# How do intervalley transitions soften and damp the [110] shear wave in n-type silicon?

A shear wave travels along $[110]$ in n-type silicon, with its displacement along $[1\bar10]$. Its strain raises one opposite pair of conduction valleys, lowers a second pair and leaves the third where it was. Electrons therefore transfer between the valleys.

I know the phonon scattering rates of an electron, sorted into $f$ processes (to a perpendicular valley) and $g$ processes (to the opposite valley). Which combination of them relaxes the valley populations? By how much does the transfer lower $(c_{11}-c_{12})/2$, and what ultrasonic loss follows at 1 GHz and 300 K with 10¹⁷ electrons per cm³? I would also like to see how the argument changes for $c_{44}$ in germanium.

---

## Answer

The populations relax at $\frac32$ of the total $f$ rate, and $g$ processes drop out. The modulus falls by $n\Xi_u^2/(6k_BT)$ at low frequency. The delay of the populations behind the strain turns this softening into a loss. The five problems below derive these statements and then put in numbers.

**Premises and conventions**

- The electrons are non-degenerate, and their total density $n$ is fixed. Within each valley they are thermalised at the lattice temperature $T$.
- Scattering rates are thermal averages over the electrons of one valley.
- Strain shifts the valleys rigidly. For a traceless strain $\varepsilon$, the valley along the unit vector $\hat k_i$ moves by $E_i=\Xi_u\,\hat k_i\cdot\varepsilon\cdot\hat k_i$, where $\varepsilon$ is the tensor strain.
- Waves vary as $e^{i(qs-\omega t)}$, with $s$ the distance along the propagation direction. The intensity falls as $e^{-\alpha s}$.

### Problem 1: From scattering rates to population relaxation

*In unstrained silicon an electron leaves its valley at the total rate $\Gamma_f$ for the four perpendicular valleys and at the rate $\Gamma_g$ for the opposite one. In germanium it leaves at the total rate $\Gamma_L$ for the three other valleys. How fast do population imbalances decay?*

**Solution.** By symmetry, each perpendicular valley in silicon receives the rate $\Gamma_f/4$. The valley along $+x$ then obeys

$$\dot n_{x}=-(\Gamma_f+\Gamma_g)n_x+\Gamma_g n_{-x}+\frac{\Gamma_f}{4}\,(n_y+n_{-y}+n_z+n_{-z}).$$

Add the equation for $n_{-x}$ and write $N_x=n_x+n_{-x}$, with $N_y$ and $N_z$ defined likewise. The $g$ terms cancel, because they move electrons within the pair:

$$\dot N_x=-\Gamma_f N_x+\frac{\Gamma_f}{2}(N_y+N_z).$$

Since $N_y+N_z=n-N_x$, this becomes

$$\dot N_x=-\frac32\,\Gamma_f\left(N_x-\frac n3\right),\qquad \frac1\tau=\frac32\,\Gamma_f .$$

The rate exceeds $\Gamma_f$ because a surplus in one pair goes with a deficit in the others, which reduces the return flow.

Subtracting the two valley equations instead gives

$$\frac{d}{dt}(n_x-n_{-x})=-(\Gamma_f+2\Gamma_g)(n_x-n_{-x}).$$

Here $g$ processes do count. Strain does not drive this difference, however, since $E_i$ is unchanged under $\hat k_i\to-\hat k_i$.

In germanium each of the three other valleys receives $\Gamma_L/3$, so

$$\dot n_i=-\Gamma_L n_i+\frac{\Gamma_L}{3}(n-n_i)=-\frac43\,\Gamma_L\left(n_i-\frac n4\right).$$

The imbalance in germanium decays at $\frac43$ of the total intervalley rate.

### Problem 2: Softening under a static strain

*The strain is held until the valleys reach equilibrium. Find the electronic change of $(c_{11}-c_{12})/2$ in silicon and of $c_{44}$ in germanium.*

**Solution.** For $M$ equivalent valleys, the strain-dependent free energy per volume of non-degenerate electrons is

$$\Delta F=-nk_BT\,\ln\left(\frac1M\sum_{i=1}^{M}e^{-E_i/k_BT}\right).$$

Both shears below have $\sum_iE_i=0$. Expansion to second order then leaves the mean square shift:

$$\Delta F=-\frac{n}{2k_BT}\,\frac1M\sum_iE_i^2 .$$

*Silicon.* Take $\varepsilon_{xx}=e/2$ and $\varepsilon_{yy}=-e/2$, all other components being zero. The lattice energy is

$$\frac{c_{11}}2\left(\varepsilon_{xx}^2+\varepsilon_{yy}^2\right)+c_{12}\,\varepsilon_{xx}\varepsilon_{yy}=\frac12\,\frac{c_{11}-c_{12}}{2}\,e^2,$$

so $C'=(c_{11}-c_{12})/2$ is the modulus that belongs to $e$. The three pairs shift by $\Xi_ue/2$, $-\Xi_ue/2$ and $0$. Their mean square is $\Xi_u^2e^2/6$, and therefore $\Delta F=-n\Xi_u^2e^2/(12k_BT)$. Comparison with $\frac12\,\delta C'\,e^2$ gives

$$\delta C'=-\frac{n\,\Xi_u^2}{6k_BT}.$$

*Germanium.* Take the engineering shear $\gamma=2\varepsilon_{xy}$, whose lattice energy is $\frac12c_{44}\gamma^2$. The valleys lie along the $\langle111\rangle$ directions, so $\hat k_x\hat k_y=\pm\frac13$. Two valleys shift by $\Xi_u\gamma/3$ and two by $-\Xi_u\gamma/3$. The mean square is $\Xi_u^2\gamma^2/9$, and

$$\delta c_{44}=-\frac{n\,\Xi_u^2}{9k_BT}.$$

Both changes are negative: redistribution lowers the free energy of the strained crystal.

### Problem 3: Response to the travelling wave

*Show that the $[110]$ wave produces the strain $e$ of Problem 2. Then find the modulus at frequency $\omega$ when electrons both change valley and diffuse along the wave.*

**Solution.** Let $s=(x+y)/\sqrt2$, and let the displacement be $u(s,t)$ along $(1,-1,0)/\sqrt2$. Differentiation gives

$$\varepsilon_{xx}=\frac12\frac{\partial u}{\partial s},\qquad \varepsilon_{yy}=-\frac12\frac{\partial u}{\partial s},\qquad \varepsilon_{xy}=0 .$$

Hence $e=\partial u/\partial s$. The equilibrium populations at the local strain are, to first order,

$$N_x^{eq}-\frac n3=-\frac{n\,\Xi_u e}{6k_BT},\qquad N_y^{eq}-\frac n3=+\frac{n\,\Xi_u e}{6k_BT},\qquad N_z^{eq}=\frac n3 .$$

*Intervalley transitions.* The scattering terms are linear in the populations and vanish at $N^{eq}$, even when strain alters the rates. They therefore act on $N-N^{eq}$. This difference is itself of first order in the strain, so the unstrained rates suffice. Problem 1 gives the relaxation term $-(N_x-N_x^{eq})/\tau$.

*Diffusion.* Let the electron flux relative to the lattice follow the drift–diffusion law with the Einstein relation. To first order, the flux of the $x$ pair is

$$J_x=-D\,\frac{\partial N_x}{\partial s}-\frac{D}{k_BT}\,\frac n3\,\frac{\partial E_x}{\partial s}=-D\,\frac{\partial}{\partial s}\left(N_x-N_x^{eq}\right).$$

The $x$ and $y$ pairs are mirror images about the $[110]$ direction and share the same $D$. Their population changes are opposite, so the charge density stays zero and, in the electrostatic approximation, no electric field arises.

The two processes together give

$$\frac{\partial N_x}{\partial t}=-\frac{N_x-N_x^{eq}}{\tau}+D\,\frac{\partial^2}{\partial s^2}\left(N_x-N_x^{eq}\right).$$

For a plane wave the right-hand side equals $-(N_x-N_x^{eq})/\tau_q$, with

$$\frac1{\tau_q}=\frac32\,\Gamma_f+Dq^2,\qquad N_x-\frac n3=\frac{N_x^{eq}-n/3}{1-i\omega\tau_q}.$$

The electronic stress is the derivative of the energy at fixed populations:

$$\sigma_{el}=\sum_iN_i\frac{\partial E_i}{\partial e}=\frac{\Xi_u}{2}\,(N_x-N_y)=-\frac{n\,\Xi_u^2}{6k_BT}\,\frac{e}{1-i\omega\tau_q}.$$

The dynamic modulus change is therefore

$$\boxed{\delta C'(\omega)=-\frac{\Delta}{1-i\omega\tau_q},\qquad \Delta=\frac{n\,\Xi_u^2}{6k_BT}}$$

At $\omega=0$ it returns the static result. For a spatially uniform strain $q=0$ and $\tau_q=\tau$. The same relaxation argument then divides $\delta c_{44}$ of germanium by $1-i\omega\tau$, with $1/\tau=\frac43\Gamma_L$.

### Problem 4: From delayed stress to attenuation

*Let $C_0$ be the modulus without electron transfer, $\rho$ the mass density and $v=\sqrt{C_0/\rho}$. Find the change of sound speed and the attenuation to first order in $\Delta/C_0$.*

**Solution.** The equation of motion $\rho\,\partial_t^2u=\partial_s\sigma$ gives $\rho\omega^2=[C_0+\delta C'(\omega)]\,q^2$. To first order,

$$q=\frac\omega v\left[1+\frac{\Delta}{2C_0}\,\frac{1+i\omega\tau_q}{1+\omega^2\tau_q^2}\right],$$

where $\tau_q$ is evaluated at $q=\omega/v$. The real part gives the speed and twice the imaginary part gives the intensity attenuation:

$$\frac{\delta v}{v}=-\frac{\Delta}{2C_0}\,\frac1{1+\omega^2\tau_q^2},\qquad
\boxed{\alpha=\frac{\omega}{v}\,\frac{\Delta}{C_0}\,\frac{\omega\tau_q}{1+\omega^2\tau_q^2}}$$

An energy balance confirms the sign and the factor. For $e=e_0\cos\omega t$ the electronic stress is

$$\sigma_{el}=-\Delta\,e_0\,\frac{\cos\omega t+\omega\tau_q\sin\omega t}{1+\omega^2\tau_q^2}.$$

The cycle average of $\sigma_{el}\,\dot e$ is the absorbed power per volume,

$$P=\frac{\omega\Delta e_0^2}{2}\,\frac{\omega\tau_q}{1+\omega^2\tau_q^2}.$$

Division by the wave intensity $\frac12C_0e_0^2v$ reproduces $\alpha$.

The loss per wavelength is $2\pi(\Delta/C_0)\,\omega\tau_q/(1+\omega^2\tau_q^2)$. As a function of $\omega\tau_q$ this is the Debye form, with its maximum at $\omega\tau_q=1$. Diffusion sets an upper bound on $\omega\tau_q$. With $q=\omega/v$,

$$\omega\tau_q=\frac{\omega\tau}{1+D\tau\omega^2/v^2}\le\frac v2\sqrt{\frac{\tau}{D}},$$

because $1+a^2\ge2a$ for $a=\omega\sqrt{D\tau}/v$.

### Problem 5: The shear wave in n-type silicon

*Evaluate the softening and the loss at 300 K, 1 GHz and $n$ = 10¹⁷ cm⁻³.*

**Solution.** The compiled elastic constants (Oses 2018) are $c_{11}$ = 165.64 GPa and $c_{12}$ = 63.94 GPa, with no temperature stated. The model takes them as the constants without electron transfer at the chosen temperature. Its other parameters are assumed:

| Assumed parameter | Value |
|---|---|
| Deformation potential $\Xi_u$ | 9 eV |
| Total $f$ rate $\Gamma_f$ | 10¹² s⁻¹ |
| Diffusion coefficient $D$ along $[110]$ | 20 cm²/s |
| Mass density $\rho$ | 2300 kg/m³ |
| Density-of-states mass $m_d$ of one valley | 0.3 $m_e$ |

*Statistics.* Six valleys with two spin states give $N_c=12\,(2\pi m_dk_BT/h^2)^{3/2}$, which is 2.47 × 10¹⁹ cm⁻³. The ratio $n/N_c$ is 0.00404, below one hundredth, so the model electrons are non-degenerate.

*Softening.* The lattice modulus is $C_0$ = 50.9 GPa, and the static reduction is $\Delta$ = 8.37 MPa. The ratio is $\Delta/C_0$ = 1.65 × 10⁻⁴, which justifies the first-order expansion of Problem 4.

*Relaxation.* The intervalley time is $\tau=2/(3\Gamma_f)$ = 0.667 ps. The sound speed is $v$ = 4700 m/s, and the wave number is $q=\omega/v$ = 1.34 µm⁻¹. Diffusion adds the fraction $Dq^2\tau$ = 0.00238 to the intervalley rate. The resulting phase parameter is $\omega\tau_q$ = 0.00418. The populations thus follow the strain closely, and nearly the full static softening appears in the speed.

*Result.* The formulas of Problem 4 give

| Quantity | Value in the model |
|---|---|
| Relative speed change $\delta v/v$ | −8.23 × 10⁻⁵ |
| Intensity attenuation $\alpha$ | 0.919 m⁻¹ |
| The same attenuation in decibels | 0.0399 dB/cm |

The bound of Problem 4 evaluates to $\omega\tau_q\le$ 0.0429. In this drift–diffusion model, raising the frequency therefore never brings the wave to the Debye maximum at $\omega\tau_q=1$.

With and without diffusion, $\omega\tau_q$ rises almost identically at low frequency, but only the curve without diffusion reaches the Debye maximum, at 239 GHz. The curve with diffusion touches its upper bound at 20.5 GHz and then falls. Both are plotted against the frequency $f$ for $\Gamma_f$ = 10¹² s⁻¹ and the sound speed found above, with $D$ = 20 cm²/s in one and $D=0$ in the other.

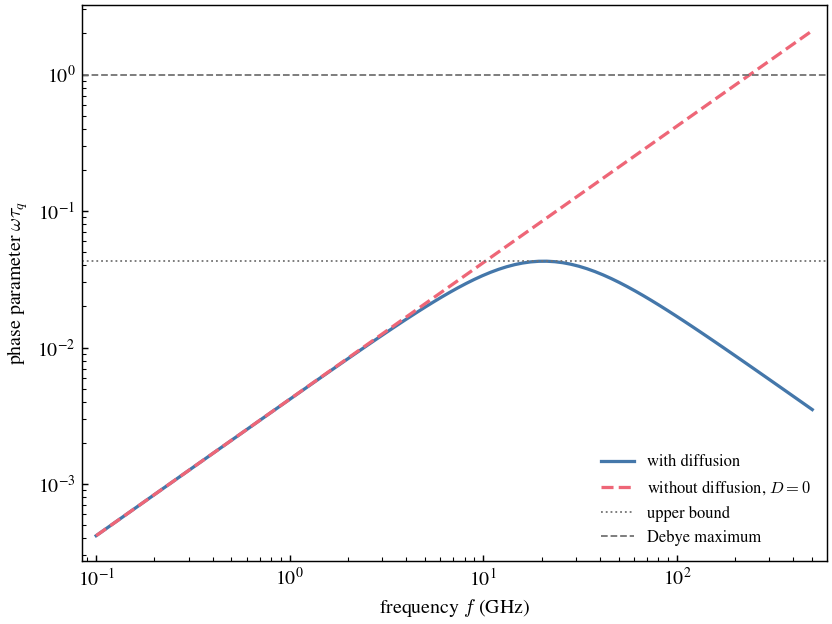

